CLOSURE OF A RIPPLED GAP WITHOUT A BARRIER

Two elastic half-spaces touch along the crests of the gap A(1 − cos kx), with k = 2π/L. At zero load, contact spreads from the crests to full closure without an energy barrier if

W ≥ W_c = (3√3 π²/32) Er A²/L, where 1/Er = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.

Here A is half the peak-to-valley height of the combined gap, and W is the energy released per unit area of new contact.

1. Beside "half-spaces": the premises

Both solids are linear, isotropic and in plane strain. Slopes are small, so boundary conditions are set on the mean plane. The interface carries no shear. Adhesion has zero range: it contributes −W per unit contact area and no traction across an open gap. The gap holds no gas pressure. Each period has one contact strip |x| < a, and all strips grow together. Contact spreads quasi-statically in the direction of falling total energy: the net energy released is dissipated, and inertia is neglected.

Pressure p is positive in compression. The sum of the two inward surface displacements is v, so the deformed gap is

g(x) = A(1 − cos kx) + v(x) − δ,

where δ is the rigid approach. Inward displacement opens the gap; approach closes it.

2. Beside "Er": where the factor 2 enters

Load one half-space z > 0 by the pressure P cos kx. The Airy function

φ = (P/k²)(1 + kz) e^(−kz) cos kx

is biharmonic and gives

σzz = ∂²φ/∂x² = −P(1 + kz) e^(−kz) cos kx
σxx = ∂²φ/∂z² = −P(1 − kz) e^(−kz) cos kx
σxz = −∂²φ/∂x∂z = −Pkz e^(−kz) sin kx.

The shear stress vanishes at z = 0, as required. Plane strain gives εzz = [(1 − ν²)σzz − ν(1 + ν)σxx]/E. With no displacement at great depth, the inward surface displacement is −∫εzz dz from 0 to ∞. The integral of (1 + kz)e^(−kz) is 2/k and that of (1 − kz)e^(−kz) is zero. Hence

u = 2(1 − ν²)P cos kx/(Ek).

Adding both solids gives v = 2(P/Er) cos(kx)/k. Full closure needs v = A cos kx plus a constant, so its pressure amplitude is

p* = Er kA/2 = π Er A/L.

At depth L the factor (1 + kz)e^(−kz) is 0.0136. The wavelength is therefore the length against which "thick" is measured.

3. Beside "zero load": the pressure under a partial contact

Write the even, zero-mean pressure as p = Σ pₙ cos nkx, n ≥ 1. Comment 2, applied to each harmonic, gives v = Σ 2pₙ cos(nkx)/(Er nk). With F(q) = Σ pₙqⁿ and q = e^(ikx), these relations become

p = Re F, v′ = −(2/Er) Im F.

Let θ = πx/L, ψ = πa/L, S = sin ψ and β = 1 − 2S² = cos 2ψ. The required function is

F/p* = ½(q − 1/q) + (1 + q)[S² − 1 + ½(q + 1/q)]/√D,
D = 1 − 2βq + q², with √D = 1 at q = 0.

It must pass three checks.

(a) It is a power series without a constant term. The zeros of D are e^(±2iψ), on the unit circle, so √D is regular and nonzero inside it. Near q = 0,

(1 + q)[…] = 1/(2q) − β/2 − βq/2 + q²/2,
1/√D = 1 + βq + ½(3β² − 1)q² + …

In F the 1/q terms cancel, and the constant term is β/2 − β/2 = 0. The load is therefore zero. The coefficient of q is

p₁/p* = ½ + ¼(3β² − 1) − ½β² − ½β = ¼(1 − β)² = S⁴.

(b) The surfaces stay together in the contact. Factor D into (1 − qe^(−2iψ))(1 − qe^(2iψ)) and take the root of each factor with positive real part. On the unit circle, for 0 < θ < ψ, this gives (1 + q)/√D = cos θ/√(S² − sin²θ). Thus

p = p* cos θ (S² − 2 sin²θ)/√(S² − sin²θ), Im F = p* sin kx.

Then v′ = −kA sin kx, and g′ = 0. The edge singularity of p is integrable and tensile.

(c) The gap is free of traction and open. For ψ < θ < π/2 the same factors give (1 + q)/√D = i cos θ/√(sin²θ − S²). Hence Re F = 0 and

g′ = kA cos θ (2 sin²θ − S²)/√(sin²θ − S²).

Since dx = 2dθ/k, integration from the contact edge, where g = 0, yields

g/A = 2 sin θ √(sin²θ − S²) > 0.

Symmetry about x = 0 and x = L/2 supplies the rest of the period. Kirchhoff's uniqueness theorem for finite elastic energy makes this the stress field for the given strip width and zero load.

4. Beside "elastic energy": one Fourier coefficient suffices

By Clapeyron's theorem the energy stored in both solids, per period and unit length along the strip, is U = ½∫pv dx. The pressure vanishes in the gap. In the contact v = A cos kx + constant, and the constant does no work because the load is zero. Therefore

U = ½A ∫p cos kx dx = ALp₁/4 = (ALp*/4) sin⁴ψ.

The contact strip has half-width a = Lψ/π. Dividing the total energy U − 2aW by L gives the energy per unit nominal area:

e(ψ) = W_g sin⁴ψ − (2/π)Wψ, W_g = π Er A²/(4L).

Here ψ = 0 is line contact and ψ = π/2 is full closure.

5. Beside "full closure": two different questions

Comparing the end states gives e(π/2) − e(0) = W_g − W. Full closure has lower energy than line contact if W > W_g. This comparison does not test the states between.

Absence of a barrier requires that e never rises along the path:

de/dψ = 4W_g sin³ψ cos ψ − (2/π)W ≤ 0,

or W ≥ 2πW_g sin³ψ cos ψ for every ψ from 0 to π/2.

The derivative of sin³ψ cos ψ is sin²ψ(3cos²ψ − sin²ψ). It changes from positive to negative once, at tan ψ = √3. The maximum is thus at ψ = π/3, where two thirds of the interface is in contact, and its value is (3√3/8)(1/2) = 3√3/16. Hence

W_c = (3√3 π/8) W_g = (3√3 π²/32) Er A²/L.

The ratio W_c/W_g is 2.04. At W = W_c the driving force vanishes at ψ = π/3, but the energy falls on both sides of that point. For W > W_c the driving force is positive along the whole path.

6. Beside "W_g < W < W_c": where closure stops

In this interval the equation 2πW_g sin³ψ cos ψ = W has two roots. At the smaller root, de/dψ changes from negative to positive: this is an energy minimum, and spreading contact comes to rest there. At the larger root, e has a maximum. The difference between these two energies is the barrier to full closure.

7. Beside "thick silicon wafers": a ripple of 100 µm

Two equal wafers with hydrophilic oxide are modelled as half-spaces. The oxide supplies the adhesion, and its thickness is set to zero in the elastic problem. The work of adhesion is assumed to be W = 0.1 J/m².

The compiled silicon constants (Oses 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. The isotropic model solid takes their Voigt averages:

K_V = (C11 + 2C12)/3 = 97.8 GPa
G_V = (C11 − C12 + 3C44)/5 = 68.0 GPa.

With E = 9K_V G_V/(3K_V + G_V) and ν = (3K_V − 2G_V)/[2(3K_V + G_V)], these give E = 166 GPa and ν = 0.218. For equal wafers, Er = E/[2(1 − ν²)] = 87.0 GPa.

Solving W = W_c for the amplitude gives the largest ripple that closes without a barrier:

A_c = √[32WL/(3√3 π² Er)] = 8.47 nm.

The comparison of end states, W = W_g, gives the larger amplitude A_g = √[4WL/(π Er)] = 12.1 nm.

Consider two gap amplitudes:

A = 8 nm: W_g = 0.0437 J/m², W_c = 0.0892 J/m². Since W > W_c, contact spreads to full closure.

A = 10 nm: W_g = 0.0683 J/m², W_c = 0.139 J/m². Since W_g < W < W_c, full closure has lower energy than line contact, but contact stops at the fraction 2ψ/π = 0.479 of the interface. The remaining barrier is 9.14 mJ per m² of nominal area.

Comment 6, where closure stops, is illustrated by the energy e plotted against the contact fraction 2ψ/π, with L = 100 µm, W = 0.1 J/m² and Er = 87.0 GPa held fixed. For A = 10 nm the curve has a minimum at the marked fraction and a maximum before full closure, while for A = 8 nm it falls all the way. At A = A_c, between the two, it levels off only at two thirds contact.

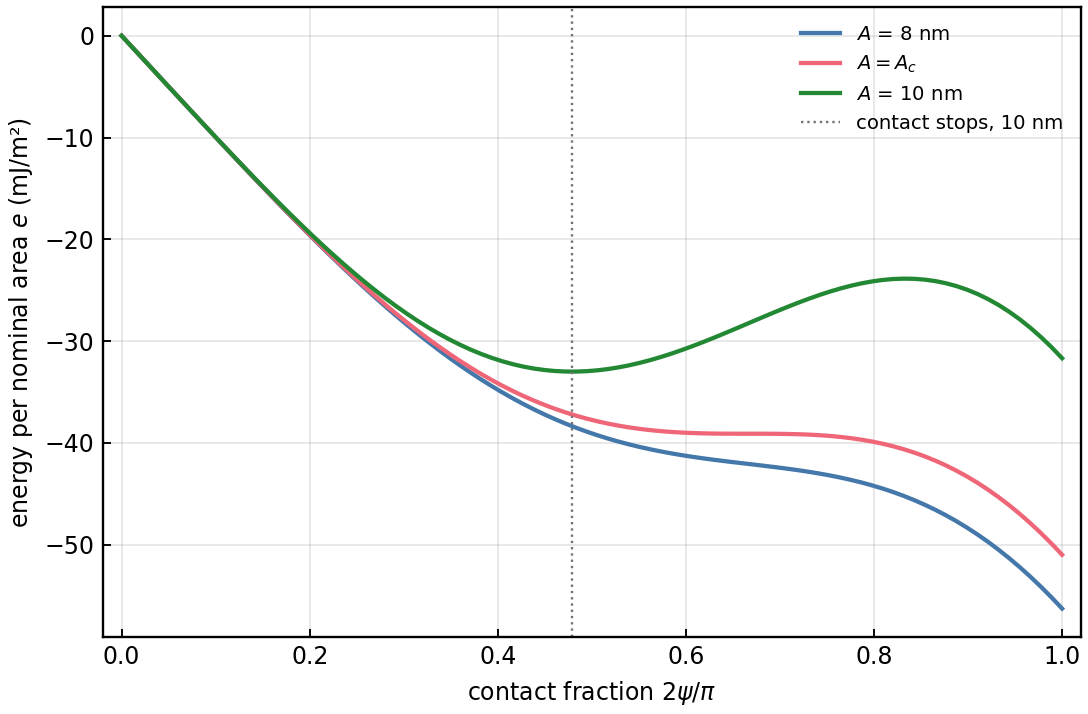

These values belong to the isotropic model with the assumed W. In it, the second ripple stays partly open at zero load although its closed state has lower energy than line contact.